Optimal width ratio for complementary thin-film logic with unequal mobilities

Statement

A complementary inverter consists of an n-channel transistor of width Wn and mobility μn, which pulls the output down, and a p-channel transistor of width Wp and mobility μp, which pulls it up. Define

r = Wp/Wn,  s = √(μn/μp).

In a chain of identical inverters, let the two transistors have the same channel length, gate capacitance per area, gate overdrive and load capacitance per unit width. Under premises P1 to P5 below, the stage delay averaged over a falling and a rising output edge is

τ(r) = (K/2)(1 + r)[1/μn + 1/(r μp)],  (1)

where K, given in equation (10), is independent of the widths and the mobilities. This delay has a single minimum, at

r_opt = √(μn/μp),  (2)

and its value there is

τ_min = (K/2)(1/√μn + 1/√μp)².  (3)

The transistor with the lower mobility is thus the wider one, by the square root of the mobility ratio. The choice r = μn/μp, which makes the two edges equally fast, gives the same average delay as equal widths, and for μn ≠ μp both are slower on average than the optimum.

Premises and conventions

P1. Circuit. The source of the n-channel transistor is at ground and that of the p-channel transistor at the supply voltage V_DD. The joined gates form the input and the joined drains the output. Every stage of the chain, the last included, drives one inverter identical to itself.

P2. Current law. Each transistor follows the long-channel square law with constant mobility and constant threshold V_T. The current responds instantly to the terminal voltages, and there is no contact resistance or leakage. For the p-channel transistor, V_GS, V_DS, V_T and I denote the sign-reversed quantities, so that one set of formulas with positive values serves for both:

I = 0  for V_GS ≤ V_T,
I = β[(V_GS − V_T)V_DS − V_DS²/2]  for 0 ≤ V_DS ≤ V_GS − V_T (linear regime),
I = β(V_GS − V_T)²/2  for V_DS ≥ V_GS − V_T > 0 (saturation).  (4)

Here β = μ C_i W/L, with L the channel length and C_i the gate capacitance per area. The mobility μ is defined by this law, with the geometric width W of the channel. A channel made of a nanotube network is thereby treated as a uniform sheet with an effective mobility.

P3. Equal parameters. The two transistors have the same L, C_i and V_T, with 0 < V_T < V_DD/2. A fully switched-on transistor of either type then has the overdrive

V_ov = V_DD − V_T,

which lies between V_DD/2 and V_DD.

P4. Load. The output node has a constant capacitance to ground, made up of the drain capacitances of the stage and the gate capacitances of the next stage. Each transistor type contributes the same capacitance c per unit width, gate and drain together, and there is no other load:

C = c(Wn + Wp) = c Wn(1 + r).  (5)

P5. Delay. The delay of a stage is defined by its step response. The output starts at one supply rail, the input jumps from one rail to the other at time t = 0, and the delay is the time the output takes to reach V_DD/2. It is written τ_f for a falling and τ_r for a rising output. The delay of a chain is defined as the sum of these stage delays.

Proof

Step 1. The quantity to be minimised.

Each inverter reverses the direction of an edge, so falling and rising outputs alternate along the chain. If the number N of stages is even, either input edge produces N/2 of each, and the chain delay is N(τ_f + τ_r)/2. If N is odd, one input edge produces (N + 1)/2 falling and (N − 1)/2 rising outputs and the other produces the reverse; the mean over the two input edges is again N(τ_f + τ_r)/2. At given N the quantity to be minimised is therefore

τ = (τ_f + τ_r)/2.  (6)

Step 2. The falling edge.

The input jumps to V_DD. The p-channel transistor then has V_GS = 0 and carries no current. The n-channel transistor has V_GS − V_T = V_ov, and its V_DS equals the output voltage V. Charge conservation at the output gives

C dV/dt = −I(V),

and separating the variables gives

τ_f = C ∫ dV/I(V), taken from V_DD/2 to V_DD.  (7)

By P3 the point V = V_ov lies inside this interval, so the integral has two parts.

From V_DD down to V_ov the transistor is saturated and carries the constant current βn V_ov²/2. The voltage falls by V_DD − V_ov = V_T, which takes the time

t₁ = 2C V_T/(βn V_ov²).

From V_ov down to V_DD/2 the transistor is in the linear regime, with I = βn V(2V_ov − V)/2. Partial fractions give

2/[V(2V_ov − V)] = (1/V_ov)[1/V + 1/(2V_ov − V)],

whose antiderivative is (1/V_ov) ln[V/(2V_ov − V)]. The logarithm vanishes at V = V_ov and equals −ln(4V_ov/V_DD − 1) at V = V_DD/2. The second part therefore takes the time

t₂ = [C/(βn V_ov)] ln(4V_ov/V_DD − 1).

The sum of the two parts is

τ_f = g C/(βn V_ov),  g = 2V_T/V_ov + ln(4V_ov/V_DD − 1).  (8)

The pure number g is fixed by the ratio V_T/V_DD. It is positive, because V_T > 0 and because V_ov > V_DD/2 makes the argument of the logarithm exceed 1.

Step 3. The rising edge.

The input jumps to ground. The n-channel transistor is off, and the p-channel transistor has the overdrive V_ov and the drain-source voltage U = V_DD − V. The output obeys C dV/dt = I, that is, C dU/dt = −I(U), while U falls from V_DD to V_DD/2. This is the problem of Step 2 with βp in place of βn. Since the thresholds are equal, g is the same, and

τ_r = g C/(βp V_ov).  (9)

Step 4. Dependence on the widths.

Insert βn = μn C_i Wn/L, βp = μp C_i r Wn/L and the load (5) into (8) and (9). The width Wn cancels. With

K = g c L/(C_i V_ov),  (10)

which has the dimension of area per voltage, the delays are

τ_f = K(1 + r)/μn,  τ_r = K(1 + r)/(r μp).  (11)

Their mean is equation (1). Scaling both widths by a common factor changes the currents and the load in the same proportion and leaves the delays unchanged, so r is the one variable left to choose.

Step 5. The minimum.

Multiplying out (1) gives

2τ/K = 1/μn + 1/μp + r/μn + 1/(r μp).  (12)

The first two terms come from each transistor driving the capacitance that belongs to its own type, and they do not contain r. The third comes from the n-channel transistor discharging the p-channel capacitance and grows with r. The fourth comes from the p-channel transistor charging the n-channel capacitance and falls with r.

Add 2/√(μn μp) to the first pair of terms and subtract it from the second pair. Each pair becomes a square:

2τ/K = (1/√μn + 1/√μp)² + [√(r/μn) − 1/√(r μp)]².  (13)

The first square is independent of r. The second is non-negative and vanishes when r/μn = 1/(r μp), that is, when r² = μn/μp. This equation has one positive root, which is (2), and at that root the first square gives (3). Every other positive r makes the second square positive, so the minimum is global and unique. This completes the proof.

Consequences

Cost of another ratio. With μp = μn/s², equation (3) reads τ_min = K(1 + s)²/(2μn), and the second square in (13) equals (r − s)²/(r μn). Hence

τ/τ_min = 1 + (r − s)²/[r(1 + s)²].  (14)

Because (r − s)²/r = s(r/s + s/r − 2), the delay is unchanged when r is replaced by s²/r. A ratio too large by some factor costs as much as one too small by the same factor. In particular, equal widths (r = 1) and equal current factors (βp = βn, or r = s²) give the same delay,

τ(1) = τ(s²) = τ_min {1 + [(s − 1)/(s + 1)]²},  (15)

which is less than 2τ_min for every positive s.

The delay exceeds its minimum by no more than a fraction ε when r/s + s/r ≤ 2b, where b = 1 + ε(1 + s)²/(2s). Solving this quadratic inequality for r gives the interval

s[b − √(b² − 1)] ≤ r ≤ s[b + √(b² − 1)].  (16)

Unequal edges. Equation (11) gives τ_r/τ_f = s²/r. At the optimum this ratio is s, so the edge driven by the transistor of lower mobility remains the slower one. Since τ_f rises and τ_r falls as r grows, the larger of the two is least where they are equal, at r = s². The ratio μn/μp thus minimises the slower edge of a single stage, and its square root minimises the average.

Sensitivity to the mobilities. Logarithmic differentiation of (3), with K held fixed and r kept at its optimum, gives

∂ ln τ_min/∂ ln μn = −1/(1 + s),  ∂ ln τ_min/∂ ln μp = −s/(1 + s).  (17)

For s > 1, a small relative increase of μp shortens the delay s times as much as the same relative increase of μn.

Switching voltage. Let V_M be the static input voltage at which the output equals the input. Each transistor then has V_DS = V_GS and is saturated. Equating the two currents gives

βn(V_M − V_T)² = βp(V_DD − V_M − V_T)².

Both transistors conduct, so the positive square roots apply: V_M − V_T = k(V_ov − V_M), with k = √(βp/βn) = √r/s. Solving for V_M and using V_T + V_ov = V_DD gives

V_M = V_DD/2 + (V_DD/2 − V_T)(k − 1)/(k + 1).  (18)

The switching voltage is at half the supply for r = s². At the delay optimum k = 1/√s, so for μn > μp it lies below half the supply.

Energy. During a complete rise of the output the supply delivers the charge C V_DD at the voltage V_DD. During the fall the p-channel transistor is off and the supply delivers nothing. The energy per complete cycle with step inputs is

E = C V_DD² = c Wn(1 + r)V_DD².  (19)

At fixed Wn and for s > 1, the ratio r = s therefore gives both a shorter average delay and a smaller energy than r = s².

Results under modified premises

Fixed wiring load. Add to (5) a capacitance C_w that is independent of the widths, and put w = C_w/(c Wn). The factor 1 + r in (11) becomes 1 + w + r, so that

2τ/K = (1 + w)/μn + 1/μp + r/μn + (1 + w)/(r μp).

If Wn is held fixed, w is a constant. Completing the squares as in Step 5 gives

r_opt = s√(1 + w),  τ_min = (K/2)[√(1 + w)/√μn + 1/√μp]².  (20)

If the total width W_tot = Wn + Wp is held fixed instead, the load c W_tot + C_w does not depend on r. The delay is then (1) multiplied by the constant 1 + C_w/(c W_tot), and the optimum remains at r = s.

Unequal transistor parameters. Let each transistor have its own L, C_i, c and V_T, with both thresholds between 0 and V_DD/2. For each type define ρ = g L/(μ C_i V_ov) from its own parameters. Steps 2 and 3 give τ_f = ρn C/Wn and τ_r = ρp C/Wp, where now C = cn Wn + cp Wp. Then

2τ = (cn + r cp)(ρn + ρp/r) = [√(ρn cn) + √(ρp cp)]² + [√(r ρn cp) − √(ρp cn/r)]²,

and the second square vanishes at

r_opt = √[ρp cn/(ρn cp)],  where  τ_min = [√(ρn cn) + √(ρp cp)]²/2.  (21)

Under P3 and P4 the product ρc equals K/μ for each type, and (21) reduces to (2) and (3).

Numerical illustration

Consider a model inverter with an n-type In-Ga-Zn-O channel and a p-type carbon-nanotube network channel, both obeying P1 to P5. All device parameters are assumed round values, and the results belong to this model. The assumed mobilities are μn = 10 cm²/(V s) and μp = 2 cm²/(V s). For both transistors assume L = 10 μm, C_i = 50 nF/cm², c = 8 fF/μm and V_T = 1 V. The supply is V_DD = 5 V and the n-channel width is Wn = 20 μm.

The overdrive is V_ov = 4 V. Equations (8) and (10) give g = 1.29 and K = 5.15 × 10⁻⁷ cm²/V. By (2) and (3),

r_opt = 2.24,  Wp = 44.7 μm,  τ_min = 270 ns.

The load per stage is C = 518 fF, and a chain of 10 stages has a delay of 2.70 μs. Equations (11), (18) and (19) give the following values for three sizings.

Equal widths, r = 1:
τ_f = 103 ns, τ_r = 515 ns, τ = 309 ns, V_M = 1.93 V, E = 8 pJ.

Least average delay, r = 2.24:
τ_f = 167 ns, τ_r = 373 ns, τ = 270 ns, V_M = 2.20 V, E = 12.9 pJ.

Equal edges, r = 5:
τ_f = 309 ns, τ_r = 309 ns, τ = 309 ns, V_M = 2.50 V, E = 24 pJ.

The first and third sizings are both slower on average than the optimum by 14.6 %, as (15) requires. Compared with the sizing for equal edges, the optimum uses 46.1 % less energy per cycle and moves the switching voltage 0.298 V below half the supply. By (16), the average delay stays within 2 % of its minimum for r between 1.65 and 3.03.

The average delay (1) is compared with the two edge delays (11) in the plot, as functions of r for μn = 10 cm²/(V s), μp = 2 cm²/(V s) and K = 5.15 × 10⁻⁷ cm²/V. The falling edge slows and the rising edge quickens as r grows, and they cross at r = 5, where the average has already passed its minimum of 270 ns. On the logarithmic axis the average is symmetric about this shallow minimum at r = 2.24, so a ratio too large by some factor costs as much as one too small by the same factor.

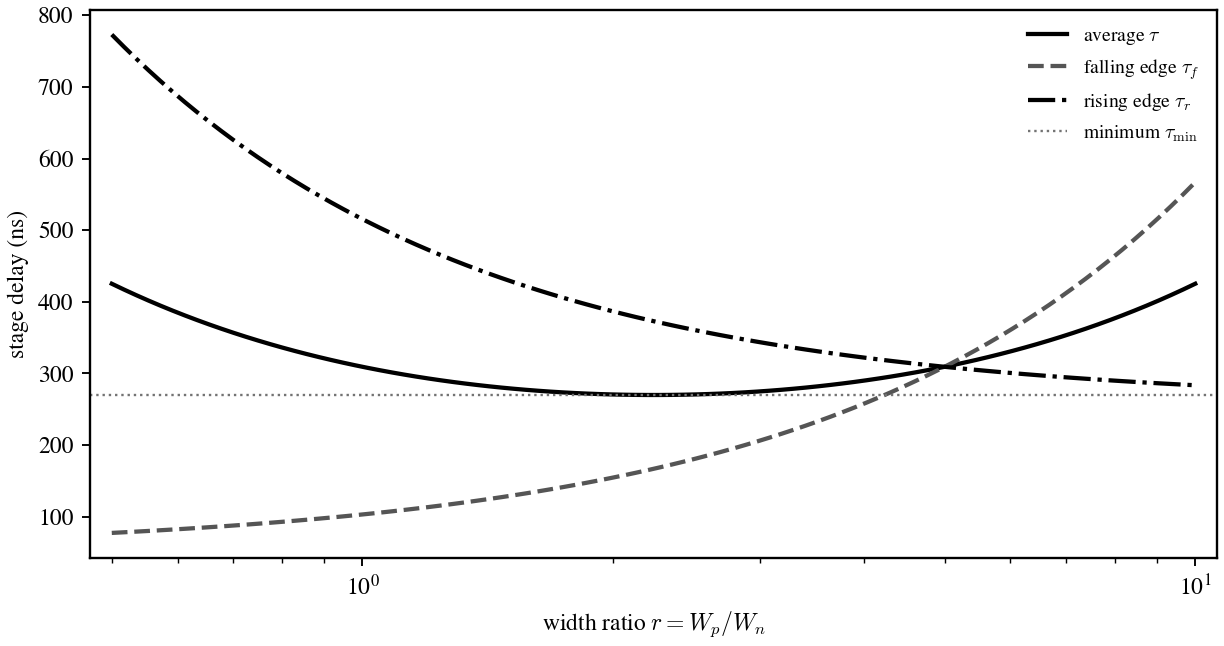

An assumed wiring capacitance C_w = 200 fF per stage, at the same Wn, gives w = 1.25. By (20) the optimum then moves to r = 3.35, which makes the nanotube transistor 67.1 μm wide, and the least average delay becomes 360 ns.